The two-orbital assumption in Li₂: what the 2p orbitals add at long range

Full configuration interaction (CI) with one s orbital per atom dissociates a two-electron bond into two neutral atoms. This page examines the assumption of one orbital per atom in a valence model of Li₂. Admitting the 2p orbitals leaves the dissociation limit unchanged and adds an attraction −C₆/R⁶.

Conventions

We use atomic units, with lengths in bohr (a₀) and energies in hartree. Two valence electrons move in the field of two fixed, rigid, spherical cores A and B, each of charge +1. Core B lies a distance R from A along z. For real orthonormal orbitals φᵢ and spins σ, τ,

H = Σ hᵢⱼ a†(iσ) a(jσ) + ½ Σ (ij|kl) a†(iσ) a†(kτ) a(lτ) a(jσ) + 1/R.   (1)

Here hᵢⱼ contains the kinetic energy and both core potentials, and (ij|kl) is the Coulomb integral between the densities φᵢφⱼ and φₖφₗ. We write Jᵢⱼ = (ii|jj) and Kᵢⱼ = (ij|ij).

The two-orbital result

Keep one 2s orbital per atom, also called A and B, with overlap S. They form φ₁ = (A + B)/√(2 + 2S), the σg orbital, and φ₂ = (A − B)/√(2 − 2S), the σu orbital. With protons for cores and 1s orbitals, the same algebra describes minimal-basis H₂.

The gerade singlet block consists of σg² and σu². Their diagonal energies are

E₀ = 2h₁₁ + J₁₁ + 1/R,   E₀ + 2Δ = 2h₂₂ + J₂₂ + 1/R,

and their coupling is K₁₂. With the Hartree–Fock orbital energies ε₁ = h₁₁ + J₁₁ and ε₂ = h₂₂ + 2J₁₂ − K₁₂,

2Δ = 2(ε₂ − ε₁) + J₁₁ + J₂₂ − 4J₁₂ + 2K₁₂.

The lower eigenvalue is E = E₀ + E_corr, with

E_corr = Δ − √(Δ² + K₁₂²).   (2)

From here on we take the atoms to be separated, meaning that their charge clouds do not overlap. For exponentially decaying orbitals this discards terms that fall exponentially with R and keeps the powers of 1/R. By the shell theorem, each spherical cloud acts on the other atom as a point charge. With εₛ the valence energy of a free atom and U = (AA|AA),

h₁₁ = h₂₂ = εₛ − 1/R,
J₁₁ = J₂₂ = J₁₂ = (U + 1/R)/2,
K₁₂ = (U − 1/R)/2.

Hence Δ = 0 and E₀ = 2εₛ + K₁₂. For R > 1/U the coupling K₁₂ is positive, so

E_corr = −K₁₂ = −U/2 + 1/(2R),   E = 2εₛ.   (3)

As R → ∞, E_corr tends to −(AA|AA)/2. The eigenvector is (σg² − σu²)/√2, in which the terms with both electrons on one atom cancel.

Where the assumption enters

The assumption was made when the sums in (1) were cut to two orbitals. An electron on atom A then has a single spatial state, whose density is spherical. Together with its core it exerts no field on the other atom, which is why every power of 1/R cancels from E in (3).

A fluctuating dipole needs a second orbital of opposite parity on the same atom. The truncation removes the integrals (ij|kl) in which φᵢφⱼ is an s–p product on A and φₖφₗ is an s–p product on B. Full CI diagonalises the truncated operator, so it cannot restore them.

Dropping the assumption

Add three 2p orbitals to each atom, labelled x, y, z along common axes, with free-atom energy εₛ + ω and ω > 0. For separated atoms, (1) conserves the number of electrons on each atom. We follow the sector with one electron on each, whose singlets are

|uv⟩ = [a†(Au↑) a†(Bv↓) + a†(Bv↑) a†(Au↓)] |vac⟩/√2,

with u and v running over s, x, y, z. The eigenvector of (3) is |ss⟩.

In this sector H is the sum of two free-atom Hamiltonians and the interaction

V = 1/R − 1/|Rn − r_A| − 1/|Rn + r_B| + 1/|Rn + r_B − r_A|.

The vectors r_A and r_B locate each electron relative to its own core, and n is the unit vector along z. In a Taylor expansion in r_A and r_B the zeroth and first orders cancel. The second order is the dipole coupling

V_dd = (x_A x_B + y_A y_B − 2 z_A z_B)/R³.   (4)

Parity makes the s–s and p–p elements of a coordinate vanish. With d = ⟨s|z|p_z⟩, the second-quantised coordinate is therefore

z_A = d Σσ [a†(Azσ) a(Asσ) + a†(Asσ) a(Azσ)],

and likewise for x, y and atom B. These operators change an orbital label and leave the spin coupling intact. Applying (4) gives

V_dd |ss⟩ = g |P⟩,   V_dd |P⟩ = g |ss⟩,

where

|P⟩ = (|xx⟩ + |yy⟩ − 2|zz⟩)/√6,   g = √6 d²/R³.

The state |P⟩ has both atoms excited and lies 2ω above |ss⟩. The two states form a closed 2 × 2 block like the one behind (2), with ω in place of Δ and g in place of K₁₂. The energy shift is

δE = ω − √(ω² + g²).   (5)

By the Hellmann–Feynman theorem, the weight of |P⟩ in the lower state is

w = ∂δE/∂(2ω) = ½ [1 − ω/√(ω² + g²)].

For g ≪ ω, (5) becomes −g²/(2ω). The first correction is thus the London dispersion energy

δE ≈ −C₆/R⁶,   C₆ = 3d⁴/ω.   (6)

Higher multipoles of V do not alter this term. An s–p product is a pure dipole and the s–s density is cancelled by its core, so V|ss⟩ = g|P⟩ holds in this basis for the whole of V. Higher multipoles first enter at third order of perturbation theory, where g² is multiplied by a further inverse power of R.

We continue to measure E_corr from the σg² determinant built from the 2s orbitals. Through order R⁻⁶,

E_corr = −U/2 + 1/(2R) − C₆/R⁶,   E = 2εₛ − C₆/R⁶.   (7)

Size in the Li₂ model

Give the 2s and 2p orbitals the same normalised, nodeless radial function

f(r) = √(4ζ⁵/3) r exp(−ζr).

We assume an exponent ζ = 0.65 a₀⁻¹ and an excitation energy ω = 2 eV. All numbers below belong to this model.

The mean radius is 5/(2ζ) and the angular integral in d is 1/√3, so d = 5/(2√3 ζ). With the radial density p(r) = r²f², the on-site repulsion is

U = 2 ∫₀^∞ dr [p(r)/r] ∫₀^r p(r′) dr′ = 93ζ/256.

Integrating the product of the two 2s orbitals in prolate spheroidal coordinates gives, with ρ = ζR,

S = (1 + ρ + 4ρ²/9 + ρ³/9 + ρ⁴/45) exp(−ρ).

The assumed parameters give d = 2.22 a₀ and a dissociation limit E_corr = −3.21 eV. The coefficient in (6) is C₆ = 625/(48ζ⁴ω) = 992 hartree a₀⁶. The table lists K₁₂ from (3), δE from (5), the weight w, and the overlap S that the premise of separated atoms sets to zero.

R (a₀) | K₁₂ (eV) | −δE (meV) | −δE/K₁₂ | w | S
20 | 2.53 | 0.422 | 1.67 × 10⁻⁴ | 1.05 × 10⁻⁴ | 0.00219
30 | 2.76 | 0.0370 | 1.34 × 10⁻⁵ | 9.26 × 10⁻⁶ | 1.44 × 10⁻⁵
40 | 2.87 | 0.00659 | 2.30 × 10⁻⁶ | 1.65 × 10⁻⁶ | 6.35 × 10⁻⁸

At R = 20 a₀, or 1.06 nm, the ratio g/ω is 0.0205, and (6) differs from (5) by a fraction 1.1 × 10⁻⁴. Doubling this distance reduces the magnitude of δE by a factor of 64 and the overlap by a factor of 3.4 × 10⁴.

The correction is less than a thousandth of the correlation energy at each tabulated distance, and it vanishes as R → ∞. The limit E_corr → −(AA|AA)/2 therefore survives. In the interaction energy E − 2εₛ, however, the correction is the leading long-range term, because the two-orbital result (3) contains no power of 1/R.

How does the shift from the 2p orbitals compare with the two-orbital correlation energy as the atoms separate? The plot shows K₁₂ and −δE against R on logarithmic axes, for ζ = 0.65 a₀⁻¹ and ω = 2 eV. While K₁₂ rises slowly towards U/2 = 3.21 eV, −δE is only 0.422 meV at R = 20 a₀ and falls along a straight line of slope −6, indistinguishable on this scale from the London form C₆/R⁶.

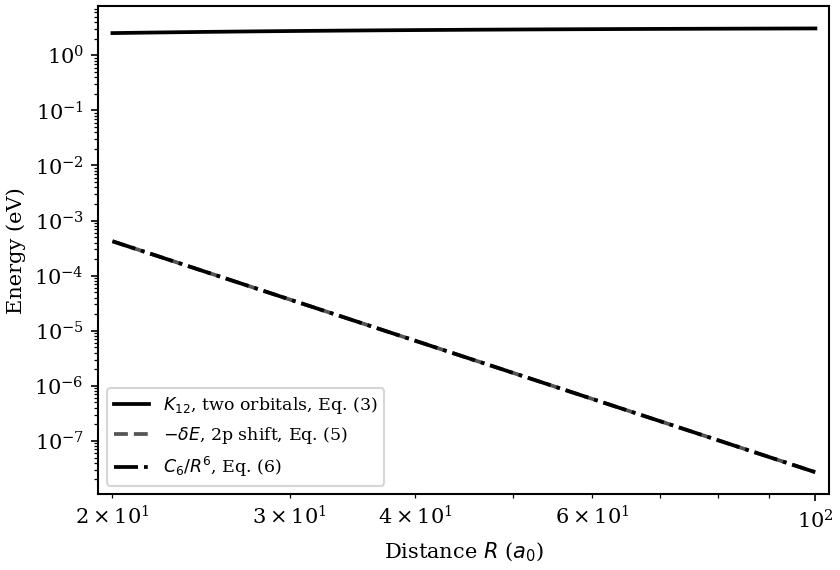

Equation (7) rests on fixed, rigid cores, the Coulomb Hamiltonian (1), separated atoms with R > 1/U, a basis of one 2s and three 2p orbitals per atom, and g ≪ ω.